\section*{Comments on the spectrum of a Bayer mosaic}

Pixels sit at integer coordinates $(m,n)$, and frequencies $(u,v)$ are in cycles per pixel. Let $R(m,n)$, $G(m,n)$ and $B(m,n)$ be the readings that a red, green or blue pixel would give at that site. All three are defined at every site; the sensor records one of them. Green pixels occupy the sites with $m+n$ even, red ones those with $m$ odd and $n$ even, blue ones those with $m$ even and $n$ odd. The response is linear, without noise or cross-talk. The comments concern the identity
\begin{equation}
f=L+(-1)^{m+n}C_1+\left[(-1)^n-(-1)^m\right]C_2 ,
\label{eq:main}
\end{equation}
where $f(m,n)$ is the recorded mosaic and
\begin{equation}
L=\frac{R+2G+B}{4},\qquad C_1=\frac{2G-R-B}{4},\qquad C_2=\frac{R-B}{4}.
\label{eq:lc}
\end{equation}
$L$ is the luma; $C_1$ and $C_2$ are the chroma signals.

\subsection*{Comment 1. On where the weights come from}

\textbf{Problem.} Derive (\ref{eq:main}) from the positions of the filters.

\textbf{Solution.} The factor $\frac12[1+(-1)^m]$ is 1 for even $m$ and 0 for odd $m$; with a minus sign it selects odd $m$. Products of such factors give the masks
\begin{align}
\mu_R&=\tfrac14[1-(-1)^m][1+(-1)^n]=\tfrac14\left[1-(-1)^m+(-1)^n-(-1)^{m+n}\right],\\
\mu_B&=\tfrac14[1+(-1)^m][1-(-1)^n]=\tfrac14\left[1+(-1)^m-(-1)^n-(-1)^{m+n}\right],\\
\mu_G&=\tfrac12\left[1+(-1)^{m+n}\right].
\end{align}
The mosaic is $f=\mu_RR+\mu_GG+\mu_BB$. Collecting the terms without an alternating sign gives $L$. Those with $(-1)^{m+n}$ give $C_1$, those with $(-1)^n$ give $C_2$, and those with $(-1)^m$ give $-C_2$. This is (\ref{eq:main}). The luma weights $\frac14,\frac12,\frac14$ are the shares of the sites that each colour holds. No smoothness of the images was used, so the identity holds site by site for any $R$, $G$, $B$.

\subsection*{Comment 2. On the minus sign}

\textbf{Problem.} Can the origin be moved so that $C_1$ and both copies of $C_2$ carry plus signs?

\textbf{Solution.} Write the signs in front of $(-1)^mC_2$, $(-1)^nC_2$ and $(-1)^{m+n}C_1$ as $s_x$, $s_y$ and $s_{xy}$. In (\ref{eq:main}) they are $-1,+1,+1$. Moving the origin by $(a,b)$ pixels multiplies them by $(-1)^a$, $(-1)^b$ and $(-1)^{a+b}$. The product of these three factors is $(-1)^{2a+2b}=1$, so
\begin{equation}
s_x\,s_y\,s_{xy}=-1
\end{equation}
for every origin. Three plus signs are impossible. With the origin on a red pixel, for instance, both copies of $C_2$ carry a plus sign and $C_1$ a minus sign.

The sign matters when the two copies of $C_2$ are combined. In the convention of (\ref{eq:main}), shifting both copies to zero frequency and adding them with equal weights gives $C_2-C_2=0$: the red--blue difference disappears. Subtracting the horizontal copy from the vertical one gives $2C_2$.

\subsection*{Comment 3. On what ``modulated to $(1/2,0)$'' means}

\textbf{Problem.} Find the frequencies at which the four terms of (\ref{eq:main}) appear, for images that are sums of sinusoids.

\textbf{Solution.} Since $(-1)^m=e^{2\pi i m/2}$,
\begin{equation}
(-1)^m e^{2\pi i(um+vn)}=e^{2\pi i[(u+1/2)m+vn]} .
\end{equation}
An alternating sign along $m$ therefore moves each component by $\frac12$ in $u$; one along $n$ moves it by $\frac12$ in $v$. At integer $m$ and $n$, frequencies that differ by integers give the same samples, so $(\frac12,0)$ and $(-\frac12,0)$ are one place. The bands are centred as follows:
\begin{center}
\begin{tabular}{ll}
centre & signal\\
$(0,0)$ & $L$\\
$(\frac12,\frac12)$ & $C_1$\\
$(\frac12,0)$ & $-C_2$\\
$(0,\frac12)$ & $C_2$
\end{tabular}
\end{center}

\subsection*{Comment 4. On when the colours can be separated}

\textbf{Problem.} Suppose every component of $R$, $G$ and $B$ has a frequency of length below $\frac14$. Recover all three images from $f$.

\textbf{Solution.} Two different centres in the table, with all their integer translates, are at least $\frac12$ apart. Open discs of radius $\frac14$ around them are disjoint. Let $H$ be the filter that passes a component unchanged if its frequency, up to integers, lies within less than $\frac14$ of the origin, and removes it otherwise. Multiplying $f$ by an alternating sign brings the wanted band to the origin and leaves the others around the remaining centres. Hence
\begin{equation}
L=H[f],\quad C_1=H[(-1)^{m+n}f],\quad C_2=H[(-1)^nf]=-H[(-1)^mf].
\label{eq:demod}
\end{equation}
Solving (\ref{eq:lc}) for the colours gives
\begin{equation}
R=L-C_1+2C_2,\qquad G=L+C_1,\qquad B=L-C_1-2C_2 .
\label{eq:inv}
\end{equation}
$C_2$ arrives twice. Under the stated premise the two copies agree; Comment 5 shows what happens when they do not.

\subsection*{Comment 5. On why overlap produces colour}

\textbf{Problem.} (a) A grey scene $R=G=B=W_0+A\cos(2\pi um)$ has $\frac14<u<\frac12$. What does each copy in (\ref{eq:demod}) report for $R-B$? (b) Find a grey scene and a coloured scene with identical mosaics.

\textbf{Solution.} (a) For a grey scene $C_1=C_2=0$ and $f=L$. With $\delta=\frac12-u$,
\begin{equation}
\cos(2\pi um)=\cos(\pi m-2\pi\delta m)=(-1)^m\cos(2\pi\delta m).
\end{equation}
In place of $C_2$ the horizontal copy gives
\begin{equation}
-H[(-1)^mf]=-A\cos(2\pi\delta m),
\label{eq:false}
\end{equation}
because $\delta<\frac14$ passes $H$, while the constant $W_0$ has moved to $(\frac12,0)$ and is removed. Since $R-B$ is four times $C_2$, the reported $R-B$ has four times the amplitude $A$. The true $R-B$ is zero. Fine grey lines have become broad bands, alternately red and blue. For the vertical copy, $(-1)^nf$ has its components at $v=\frac12$, which $H$ removes, so it correctly reports zero. For this grating, the disagreement between the copies exposes the error.

(b) Take diagonal grey stripes
\begin{equation}
R=G=B=W_0+a\sin\frac{\pi(n-m)}2
\label{eq:grey}
\end{equation}
and, as the coloured scene,
\begin{equation}
R=W_0-a\sin\frac{\pi(m+n)}2,\quad G=W_0,\quad B=W_0+a\sin\frac{\pi(m+n)}2 ,
\label{eq:colour}
\end{equation}
with $0<a\le W_0$. At green sites $n-m$ is even, the sine in (\ref{eq:grey}) vanishes, and both scenes read $W_0$. At the other sites use
\begin{equation}
\sin\frac{\pi(n-m)}2=\sin\left[\frac{\pi(m+n)}2-\pi m\right]=(-1)^m\sin\frac{\pi(m+n)}2 .
\end{equation}
Red sites have odd $m$ and blue sites even $m$, so the readings agree there too. Every pixel reads the same for both scenes. A reconstruction that uses the mosaic alone must return one picture for both, and is therefore wrong for at least one of them. Both patterns have frequencies of length $\sqrt2/4$.

\subsection*{Comment 6. On what the lens lets through}

\textbf{Problem.} An aberration-free lens with a circular pupil and f-number $N$ images a distant, incoherent scene at wavelength $\lambda$ onto square pixels of pitch $p$. Each pixel averages over its full area. Find the contrast transfer in the paraxial approximation.

\textbf{Solution.} The transfer function of the lens is the normalised overlap of the pupil with a shifted copy of itself. For focal length $F$, pupil diameter $D=F/N$ and spatial frequency $\nu$ on the sensor, the shift is $\lambda F\nu$, or $s=\lambda N\nu$ in units of $D$. For two discs of unit diameter the overlap is symmetric about the line midway between their centres, so with $x/2$ for the distance from the centre of a disc along the line of centres, and $x=\cos\theta$,
\begin{equation}
T(s)=\frac4\pi\int_s^1\sqrt{1-x^2}\,dx
=\frac2\pi\left[\arccos s-s\sqrt{1-s^2}\right],\quad 0\le s\le1 ,
\label{eq:T}
\end{equation}
and $T=0$ for $s>1$. In cycles per pixel the cutoff $s=1$ is a circle of radius
\begin{equation}
\rho=\frac{p}{\lambda N}.
\label{eq:rho}
\end{equation}
Averaging over a pixel multiplies the amplitude by $\operatorname{sinc}u\,\operatorname{sinc}v$, with $\operatorname{sinc}u=\sin(\pi u)/(\pi u)$. The total transfer is
\begin{equation}
M(u,v)=T\!\left(\frac{\sqrt{u^2+v^2}}{\rho}\right)\operatorname{sinc}u\,\operatorname{sinc}v .
\label{eq:M}
\end{equation}

\subsection*{Comment 7. On a sensor with a pitch of 2 \textmu m behind an f/8 lens}

\textbf{Problem.} Let all three channels share the transfer function (\ref{eq:M}) at an assumed wavelength of 550 nm. (a) Which bands can overlap? (b) How strong is the false colour of fully modulated grey lines at $u=0.4$, $v=0$? (c) Do the twin scenes of Comment 5 pass the lens? (d) Which f-number separates the bands?

\textbf{Solution.} (a) Equation (\ref{eq:rho}) gives $\rho=$ 0.455 cycles per pixel. This is below $\frac12$, so the luma disc does not reach the carriers, and a grey scene cannot imitate a uniform red--blue difference. Yet $2\rho$ exceeds both $\frac12$ and $1/\sqrt2$, the distances from the origin to the $C_2$ and $C_1$ centres. Luma can therefore overlap every chroma band.

The size of the overlap follows from (\ref{eq:T}) again. Two discs of radius $\rho$ whose centres are $d$ apart share the fraction $T(d/2\rho)$ of the area of either. Each of the two discs at $(\pm\frac12,0)$ covers a fraction 0.337 of the luma disc; each of the four at $(\pm\frac12,\pm\frac12)$ covers 0.121.

(b) Fully modulated lines have the amplitude $A=M(u,0)W_0$ on the sensor, with $M=$ 0.0371. By (\ref{eq:false}) the horizontal copy reports a false $R-B$ with four times the amplitude $A$, which is 0.148 $W_0$. Its period is $1/(\frac12-u)=$ 10 pixels, or 20 \textmu m.

(c) They do, since $\sqrt2/4<\rho$. At $u=-\frac14$, $v=\frac14$ the transfer is 0.0984, so fully modulated diagonal grey stripes arrive with $a=$ 0.0984 $W_0$. Their mosaic equals that of a scene whose $R-B$ has the amplitude $2a=$ 0.197 $W_0$. The lens weakens this ambiguity but does not remove it.

(d) All bands are disjoint if $2\rho\le\frac12$, that is
\begin{equation}
N\ge\frac{4p}{\lambda},
\end{equation}
which is 14.5 here. Equations (\ref{eq:demod}) and (\ref{eq:inv}) then recover the colours of the image on the sensor. The twin scenes are blocked earlier, from $N=2\sqrt2\,p/\lambda=$ 10.3 upwards.

The amplitude of the false $R-B$ that the horizontal copy reports for fully modulated grey lines, in units of $W_0$, is plotted against their frequency $u$ for three f-numbers, with $v=0$, a pitch of 2 \textmu m and a wavelength of 550 nm. It falls as the lines become finer and as the lens is stopped down. At f/8 and f/12 it reaches zero at $u=\rho$, before the lines reach the carrier at $u=\frac12$; at f/4 it is still present there.

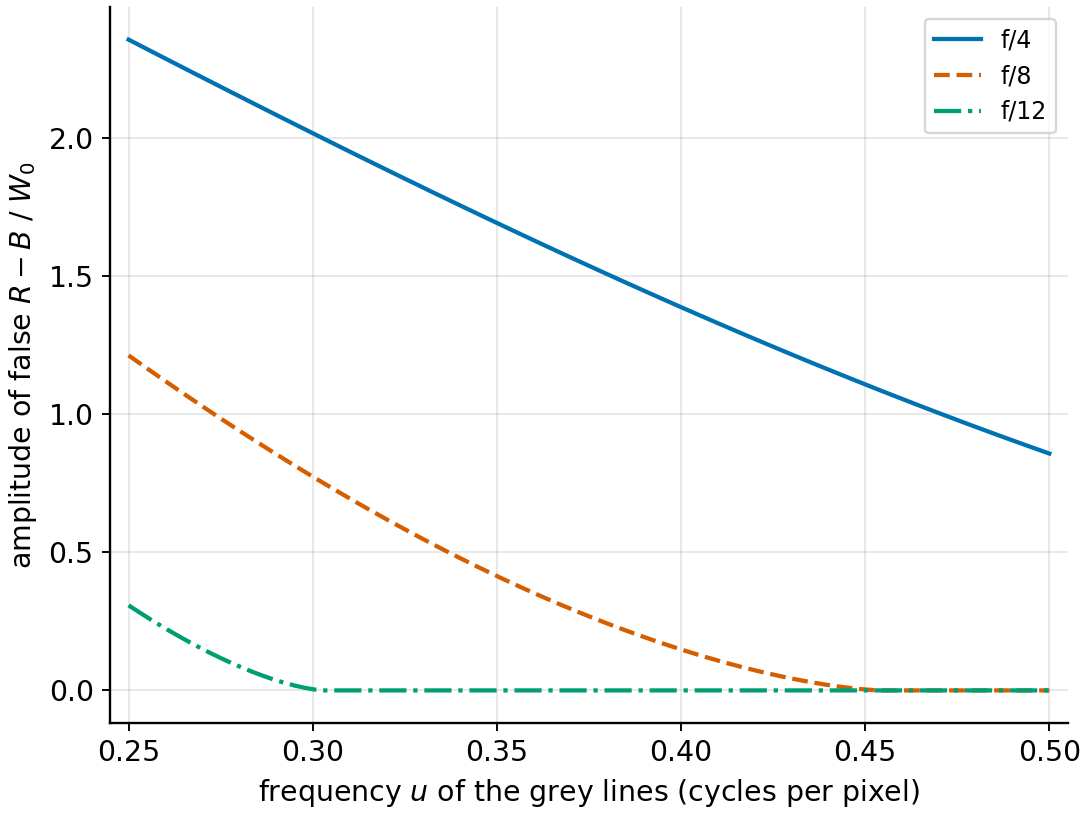

The common wavelength enters the first conclusion of (a). With an assumed 450 nm instead, $\rho$ would be 0.556, which is above $\frac12$. Luma could then reach the carriers at $(\frac12,0)$ and $(0,\frac12)$, and a grey scene could feed a constant false $R-B$ into either copy of $C_2$.